Dear colleague,

Three parallel steps on the wall of a void, two of them free to move, already contain the three-halves law for the wall next to a facet. Their two gaps fix both the exponent and the coefficient. I first derive the law for a smooth wall, then solve the three-step wall and compare the two.

## Conventions and premises

Take a long void in a silicon-like model crystal, with the same cross-section everywhere along $y$. Its (111) facet is the flat top of the void: solid above, void below. The height of the wall is $z(x)$, and the facet lies at $z=z_0$. The cross-section is mirror-symmetric about $x=0$, the middle of the facet. The origin of $z$ is fixed below.

On the side $x>0$ the wall descends, and I write
$$p=-\frac{dz}{dx}\ge 0,\qquad D=z_0-z .$$
So $p$ is the slope and $D$ the depth below the facet level. The surface free energy per area projected onto the facet plane is
$$f(p)=\gamma_0+\frac{\beta}{h}|p|+g|p|^3, \tag{1}$$
where $\gamma_0$ belongs to the facet, $\beta$ is the free energy per length of an isolated step, $h$ is the step height and $g$ describes step repulsion. All four are positive. Temperature and void volume are fixed, and $f$ is the whole free energy of the wall.

## The law for a smooth wall

Per length along $y$, the quantity to minimise is
$$\Phi=\int\left[f(p)-\lambda z\right]dx ,$$
with a multiplier $\lambda>0$ for the void volume. Let $\sigma=df/dp$. A small change $\delta z$ that vanishes at the ends gives, after one integration by parts,
$$\delta\Phi=\int\left(\frac{d\sigma}{dx}-\lambda\right)\delta z\,dx ,\qquad\text{so}\qquad \frac{d\sigma}{dx}=\lambda . \tag{2}$$

At $p=0$ the function $f$ has a kink, with one-sided derivatives $-\beta/h$ and $+\beta/h$. On the facet $\sigma$ may therefore take any value between these two. Mirror symmetry makes $\sigma$ odd in $x$, hence $\sigma=\lambda x$. The facet ends where $\sigma$ reaches $\beta/h$:
$$x_0=\frac{\beta}{h\lambda}. \tag{3}$$
Beyond this edge $\sigma=\beta/h+3gp^2$, and therefore
$$3gp^2=\lambda(x-x_0). \tag{4}$$
Since $f$ is convex and the volume is linear in $z$, this stationary wall is a minimum for fixed ends.

The multiplier follows from a first integral. With equation (2),
$$\frac{d}{dx}(f-p\sigma)=-p\lambda=\lambda\frac{dz}{dx},$$
so $f-p\sigma-\lambda z$ is constant along the wall. I choose the origin of $z$ so that this constant is zero; the point $x=z=0$ is then the Wulff centre. On the facet $p=0$, which gives
$$\lambda=\frac{\gamma_0}{z_0}.$$
Beyond the edge the same integral reads $\lambda D=p\sigma-\beta p/h-gp^3$, or
$$\lambda D=2gp^3. \tag{5}$$
Inserting $p$ from equation (4) gives the three-halves law:
$$z_0-z=\frac23\sqrt{\frac{\lambda}{3g}}\,(x-x_0)^{3/2},\qquad x\ge x_0. \tag{6}$$

Equation (5) is the form to keep in mind. It relates the local slope to the local depth and contains no position, so it can be tested on a wall with very few steps.

## The three-step wall

Now let the wall consist of flat terraces and straight steps parallel to $y$, at $x_1<x_2<x_3$. Each step lowers the wall by $h$. Neighbouring steps at distance $d$ repel with energy $A/d^2$ per length, where $A>0$. The third step is held at $x_3=X$ and stands for the rest of the wall.

First the link to equation (1). A uniform train with spacing $d$ has slope $p=h/d$. Its steps contribute $\beta/d+A/d^3$ per projected area, which equals $\beta p/h+(A/h^3)p^3$. Hence
$$g=\frac{A}{h^3}.$$

Moving a step outwards by $\delta x$ enlarges the void's cross-section by $h\,\delta x$. Apart from a constant, the function to minimise is
$$\Phi_3=-\lambda h(x_1+x_2)+\frac{A}{(x_2-x_1)^2}+\frac{A}{(X-x_2)^2}.$$
Use the gaps $d_1=x_2-x_1$ and $d_2=X-x_2$. Then $x_1+x_2=2X-d_1-2d_2$, and the problem splits into two independent parts:
$$\Phi_3=\text{const}+\left[\lambda h d_1+\frac{A}{d_1^2}\right]+\left[2\lambda h d_2+\frac{A}{d_2^2}\right].$$
Each bracket is convex for a positive gap, because it is the sum of a linear term and the convex term $A/d_n^2$. Each has one minimum, at
$$d_n=\left(\frac{2A}{n\lambda h}\right)^{1/3},\qquad n=1,2. \tag{7}$$

The factor $n$ has a plain mechanical meaning. The volume term pushes every step outwards with the force $\lambda h$ per length. Gap 1 transmits the push on one step, gap 2 the push on two.

## Comparison with the law

The terrace in gap $n$ lies at depth $D_n=nh$, and the slope across the gap is $p_n=h/d_n$. Equation (7) then gives
$$2gp_n^3=\frac{2A}{d_n^3}=n\lambda h=\lambda D_n .$$
This is equation (5), with the same coefficient and no remainder, at both depths.

The exponent follows from the two gaps alone. If $D\propto(x-x_0)^\theta$, then $p=dD/dx\propto D^{(\theta-1)/\theta}$. The depths have the ratio 2 and the slopes the ratio $2^{1/3}$, so $(\theta-1)/\theta=1/3$ and $\theta=3/2$.

The coefficient follows by integration. Put $p=dD/dx$ in equation (5), with $D=0$ at $x_0$ and $D>0$ beyond it:
$$\frac32D^{2/3}=\left(\frac{\lambda}{2g}\right)^{1/3}(x-x_0).$$
Raising this to the power $3/2$ returns equation (6).

The step energy $\beta$ is absent from equation (7) because the number of steps is fixed. It enters when a new layer opens. Remove one layer of the solid from the facet over $|x|<a$, with all other steps so far away that their interaction with the new ones is dropped. Two new steps appear and the void's cross-section grows by $2ah$, so $\Phi$ changes by $2\beta-2\lambda ha$. This is zero at $a=\beta/(h\lambda)$, which is the edge position (3).

## Numbers

The following values define a model wall and are not data for silicon. The facet height is set to $z_0=$ 100 nm. The assumed parameters are $\gamma_0=$ 1.2 J/m², $h=$ 0.3 nm, $\beta=$ 60 meV/Å and $A=$ 0.2 eV nm. They give

- $\lambda=$ 1.20 × 10⁷ J/m³
- $g=$ 1.19 J/m²
- $x_0=$ 26.7 nm

The two gaps compare with the smooth law as follows. The fourth column is the depth that equation (5) assigns to the slope in the third. The last column is the horizontal distance over which the smooth wall of equation (6) descends from $(n-\frac12)h$ to $(n+\frac12)h$.

| Gap and terrace depth | $d_n$ (nm) | $p_n$ | $2gp_n^3/\lambda$ (nm) | Smooth wall (nm) |
|---|---|---|---|---|
| $n=1$, 0.3 nm | 2.61 | 0.115 | 0.300 | 2.66 |
| $n=2$, 0.600 nm | 2.07 | 0.145 | 0.600 | 2.08 |

Depths in the first and fourth columns agree, as the algebra requires. The exponent computed from the two slopes is $\theta=$ 1.50.

The last column differs from $d_n$ by 2.1 per cent for the first gap and 0.47 per cent for the second. The reason is visible in equation (6) written for the position,
$$x-x_0=\frac32\,d_1\left(\frac{D}{h}\right)^{2/3}. \tag{8}$$
The smooth distance is $d_1$ times the mean of $t^{-1/3}$ over $n-\frac12<t<n+\frac12$, while the gap is $d_1$ times the value at the midpoint $t=n$. For a convex function the mean is the larger of the two. Thus the slope–depth relation holds without remainder on the stepped wall, whereas the position law smooths over one step height.

The slope $p$ is varied in the figure, and the curve shows the depth $D$ that equation (5) assigns to it, with $\lambda=$ 1.20 × 10⁷ J/m³ and $g=$ 1.19 J/m² held fixed. The two points are the gaps of the three-step wall, each placed at its slope $p_n$ and terrace depth $nh$. Both lie on the curve of the smooth wall.

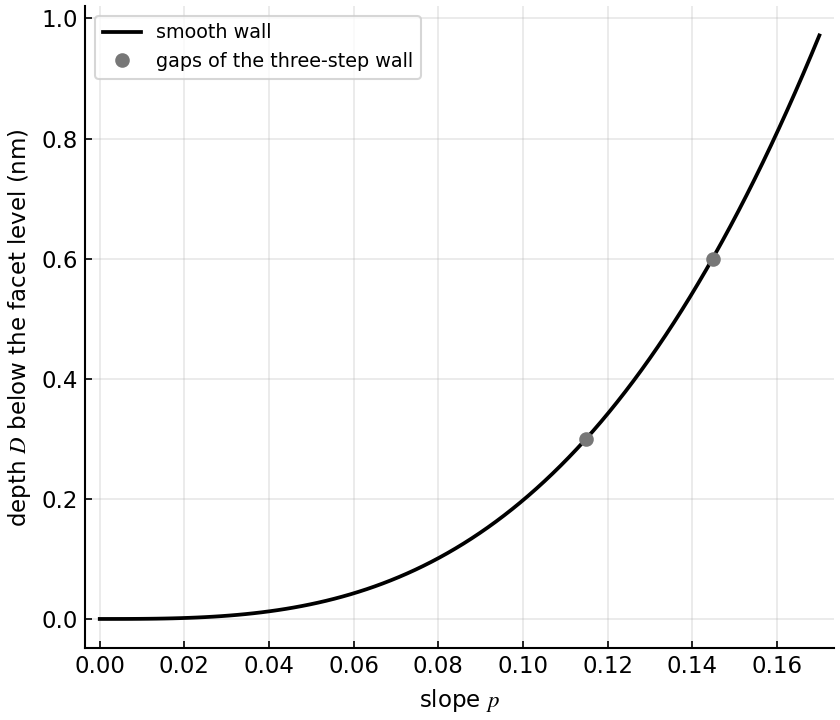

For scale, at 20 nm beyond the edge equation (6) puts the smooth model wall 3.46 nm below the facet level, with slope 0.260.

## More steps

With $N$ free steps and one held step, the same change to gaps gives the terms $n\lambda h d_n+A/d_n^2$ for $n=1,\dots,N$. Equation (7), and with it equation (5), then holds for every gap. The first and last steps are separated by
$$x_{N+1}-x_1=d_1S_N,\qquad S_N=\sum_{n=1}^{N}n^{-1/3}.$$
Because $t^{-1/3}$ decreases with $t$, integrals bound the sum:
$$\frac32\left[(N+1)^{2/3}-1\right]<S_N<\frac32N^{2/3}.$$
Equation (8) gives $\frac32d_1N^{2/3}$ for the distance from the edge to depth $Nh$. The stepped distance is smaller, by less than $\frac32d_1$ for any $N$, so the ratio of the two tends to 1 as $N$ grows. For 200 gaps the ratio is 0.983.

## What your profile can give

For a wall that meets the premises above, plot $D^{2/3}$ against $x$. Equation (6) makes this a straight line,
$$D^{2/3}=m(x-x_0),\qquad m^3=\frac{4\lambda}{27g}.$$
The intercept on the $x$ axis is the facet edge. With $\lambda=\gamma_0/z_0$, the intercept and the gradient $m$ yield
$$\frac{\beta}{h\gamma_0}=\frac{x_0}{z_0},\qquad \frac{g}{\gamma_0}=\frac{4}{27\,m^3z_0}.$$
These are ratios. Multiplying $\gamma_0$, $\beta$ and $g$ by a common factor leaves $\beta/\lambda$ and $\lambda/g$ unchanged, and so leaves the profile unchanged. To turn the ratios into energies you need one of the three from a separate measurement.